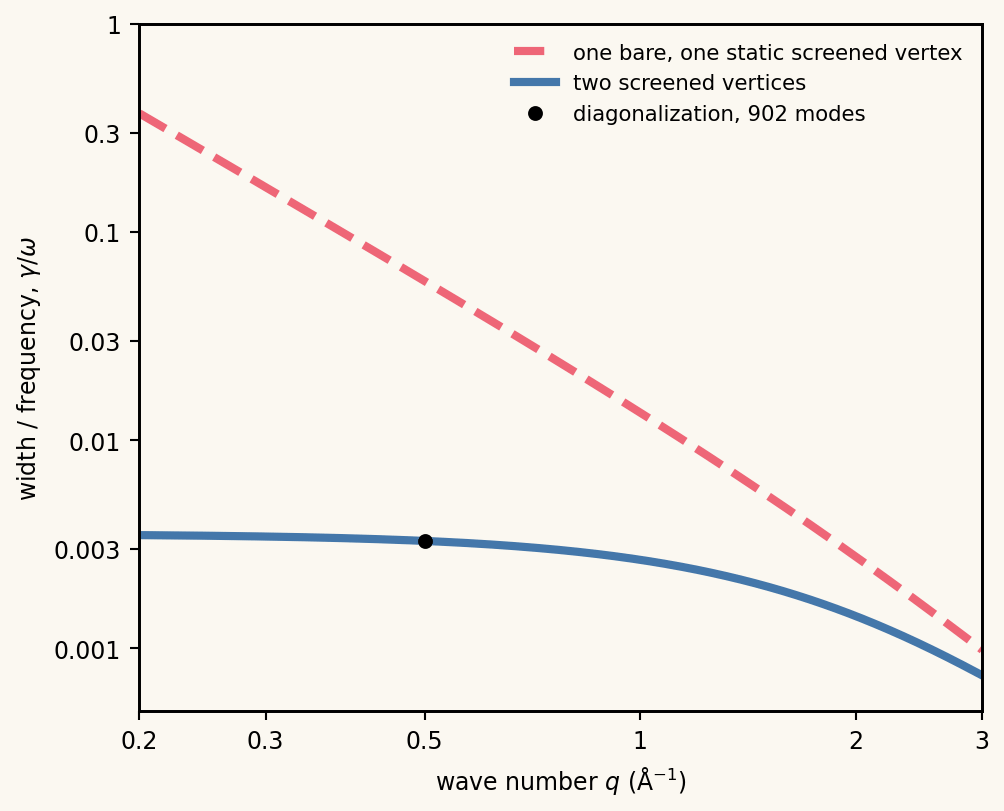

The curves show the damping of a sound-like ion wave in a model metal: point ions in a uniform electron gas with the electron density of aluminium, treated in the random-phase approximation. A vertex is the strength with which an ion displacement acts on the electrons. In both curves, screening divides it by the static dielectric function $\varepsilon(q)$. Both curves use the same wave frequency $\omega$.

Without any electronic response, the ions would oscillate at $\hbar\Omega = 123$ meV. The electrons weaken the Coulomb restoring force by the factor $\varepsilon(q)$. **Roughly what is $\hbar\omega$ at $q = 0.2$ Å$^{-1}$?**

A. 1.2 meV  
B. 12 meV  
C. 46 meV  
D. 120 meV

**Answer: B.** The two calculations differ by one screened vertex, so the dashed curve divided by the solid one is $\varepsilon(q)$. At the left edge they stand about two decades apart, hence $\varepsilon \approx 100$. Force sets the square of a frequency, so $\omega = \Omega/\sqrt{\varepsilon} \approx \Omega/10$.

**Why not A?** It divides the frequency itself by $\varepsilon$. Only $\omega^2$ is reduced that much.

**Why not C?** It multiplies 123 meV by the height of the dashed curve. That height is a width relative to $\omega$, and says nothing by itself about $\omega/\Omega$.

**Why not D?** It carries the solid curve's recipe over to the frequency. Two screened vertices do give the right damping: the black dot, from a diagonalization that uses no screened vertex, lies on that curve. In the restoring force, however, they count the repulsion between electrons twice. The electronic reduction of $\omega^2$ would then be $(\varepsilon-1)/\varepsilon^2$, about 1% of $\Omega^2$, and the wave would hardly soften. With one bare and one screened vertex it is $(\varepsilon-1)/\varepsilon$, about 99%. That pair also gives the right damping if the screening is evaluated at the wave's frequency; the dashed curve fails because its static vertex lacks an imaginary part.